Dear colleague,

The height of a band step and the temperature of the electrons behind it can both be inferred from how electrons cross the step. The model is a heterojunction of the Al$_x$Ga$_{1-x}$N/GaN kind with $x$ = 0.1, whose GaN channel holds hot electrons. The data below are made up for this exercise and rounded as a record would be. They have the form of output from a particle calculation of the two layers.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Channel electron temperature $T_c$ | 800 K | 20 K |
| Density ratio $r=n_b/n_c$ at the interface | 0.093 | 0.002 |
| Energy difference per crossing $q$ | 52 meV | 2 meV |

Here $q$ is the mean total energy of electrons crossing into the barrier layer minus that of electrons crossing back. The three errors are taken as independent, and the uncertainties include the rounding. **Find the electron temperature $T_b$ in the barrier layer and the band step $D$, with their uncertainties.**

## Premises and conventions

Both layers are wide enough for their electrons to be treated as classical particles in three dimensions. Both electron gases are nondegenerate, with the same isotropic effective mass $m$. The electrons heading for the interface have a Maxwell distribution with zero mean velocity, at $T_c$ on the channel side and $T_b$ on the barrier side.

The densities $n_c$ and $n_b$ are those of the full Maxwell distributions at the interface. Each is therefore twice the density of that layer's own electrons moving toward the interface.

The step $D>0$ is the conduction-band edge of the barrier layer minus that of the channel, taken at the interface. Total energies are counted from the channel edge. Crossing conserves total energy and the momentum parallel to the interface. With equal masses, the parallel kinetic energy is then conserved too, so a channel electron needs a normal kinetic energy above $D$. Every electron that meets this condition crosses, and so does every barrier electron that reaches the interface. The state is steady, with no net particle current through the interface.

## The density ratio

Let $v$ be the velocity component toward the interface. The flux from the channel into the barrier layer is

$$\Phi_{cb}=n_c\int_{\sqrt{2D/m}}^{\infty}v\,\sqrt{\frac{m}{2\pi kT_c}}\;e^{-mv^2/2kT_c}\,dv=n_c\sqrt{\frac{kT_c}{2\pi m}}\;e^{-D/kT_c}.$$

The return flux has no threshold, so its integral starts at zero:

$$\Phi_{bc}=n_b\sqrt{\frac{kT_b}{2\pi m}}.$$

Setting the two fluxes equal removes the mass and gives

$$r=\frac{n_b}{n_c}=\sqrt{\frac{T_c}{T_b}}\;e^{-D/kT_c}.$$

The exponential contains $T_c$ because the electrons that must climb the step come from the channel. The temperature $T_b$ enters through the speed of return: colder barrier electrons reach the interface more slowly, so a higher density is needed to balance the same incoming flux.

This is one equation for two unknowns. The energy difference $q$ supplies the second.

## The energy difference

Let $u$ be the normal kinetic energy in the channel. Since $v\,dv=du/m$, the crossing flux is distributed in $u$ as $e^{-u/kT_c}$ for $u>D$, and the mean of $u$ over crossing electrons is $D+kT_c$. The two parallel directions add $kT_c$. An electron entering the barrier layer thus carries the mean total energy $D+2kT_c$.

A returning electron starts at the barrier band edge, which contributes $D$. Its normal and parallel motions contribute $kT_b$ each, so its mean total energy is $D+2kT_b$. The difference is

$$q=2k(T_c-T_b),$$

and the step has dropped out. Zero particle current therefore does not mean zero energy current: for $T_c>T_b$, the energy $\Phi_{cb}\,q$ per unit area and time flows into the barrier layer.

## Inversion

The two equations can be solved one after the other:

$$T_b=T_c-\frac{q}{2k},\qquad D=kT_c\left[\frac12\ln\frac{T_c}{T_b}-\ln r\right].$$

For each set of data with $q<2kT_c$ this gives one positive $T_b$ and one value of $D$. The table yields

- $T_b$ = 498 K,
- $D$ = 180.1 meV.

As a check, I put this pair back into the two velocity integrals and evaluated them numerically. Equal fluxes then require a density ratio of 0.0930, in agreement with the table.

Had you assigned the channel temperature to both layers, you would have used $D=-kT_c\ln r$ and found 163.7 meV. That value is too low by $\tfrac12kT_c\ln(T_c/T_b)$, which is 16.3 meV here.

Assigning the channel temperature to both layers removes the dependence of $D$ on $q$, as the plot of both formulas against $q$ shows for fixed $T_c$ = 800 K and $r$ = 0.093. The two agree at $q=0$, where the layers are equally hot, and the one-temperature value falls further below the full result as $q$ grows.

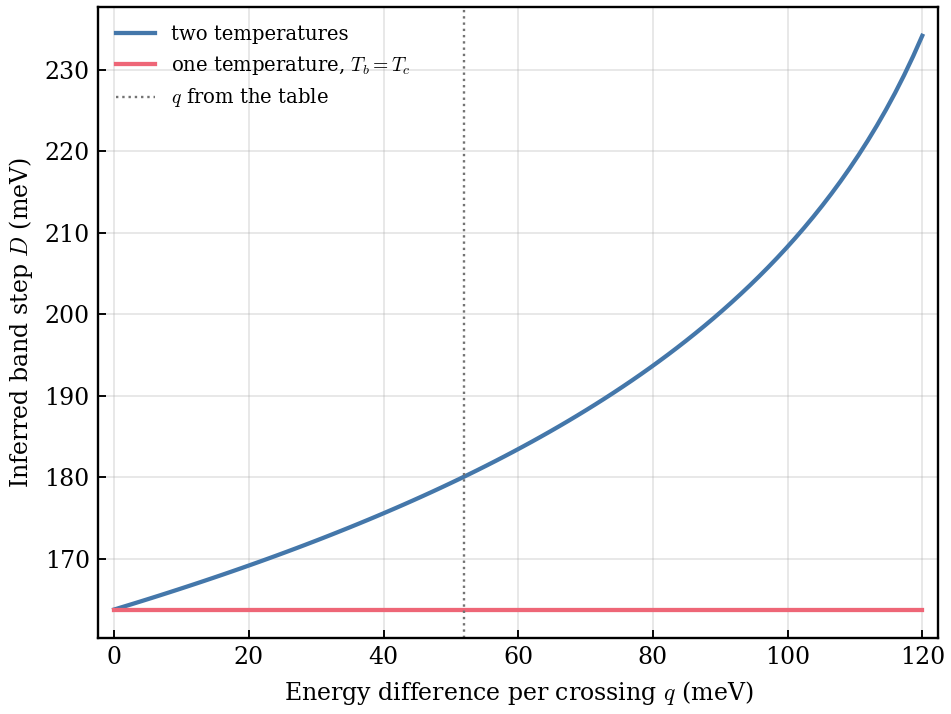

## How the errors carry through

The first relation gives

$$dT_b=dT_c-\frac{dq}{2k}.$$

In the second, $T_c$ acts in three places: in the prefactor, in the logarithm, and through $T_b$. Differentiating with this dependence included gives

$$dD=-kT_c\,\frac{dr}{r}+\frac{T_c}{4T_b}\,dq+g\,dT_c,\qquad g=\frac{D}{T_c}+\frac k2\left(1-\frac{T_c}{T_b}\right).$$

Write $\sigma_T,\sigma_r,\sigma_q$ for the standard uncertainties of $T_c,r,q$. For independent errors, to first order,

$$\sigma_{T_b}^2=\sigma_T^2+\left(\frac{\sigma_q}{2k}\right)^2,$$

$$\sigma_D^2=\left(\frac{kT_c\,\sigma_r}{r}\right)^2+\left(\frac{T_c\,\sigma_q}{4T_b}\right)^2+(g\,\sigma_T)^2.$$

The contributions to $\sigma_D$ are 1.5 meV from the density ratio, 0.80 meV from the energy difference and 4.0 meV from the channel temperature. The totals are

- $\sigma_{T_b}$ = 23 K,
- $\sigma_D$ = 4.3 meV.

The error of the one-temperature formula found above exceeds three times this $\sigma_D$, so these data do call for two temperatures.

The largest contribution can be checked without linearising. Repeating the full inversion with $T_c$ raised by one standard uncertainty, and with $r$ and $q$ fixed, shifts $D$ by 3.98 meV. The linear term gives 3.98 meV, which agrees to within 1%.

The two results also share errors, since $T_c$ and $q$ enter both. Multiplying the differentials and averaging gives the covariance

$$\operatorname{cov}(D,T_b)=g\,\sigma_T^2-\frac{T_c}{4T_b}\,\frac{\sigma_q^2}{2k}.$$

The first term comes from the common channel temperature. The second is negative because a larger $q$ lowers $T_b$ and raises $D$. Dividing by $\sigma_D\sigma_{T_b}$ gives a correlation coefficient of 0.70. If you use $D$ and $T_b$ together in a later calculation, carry this covariance along with the two uncertainties.

For both results the channel temperature is the largest source of error, so that is the datum to improve first. Halving $\sigma_T$, with the other two uncertainties unchanged, would reduce $\sigma_D$ to 2.6 meV and $\sigma_{T_b}$ to 15 K.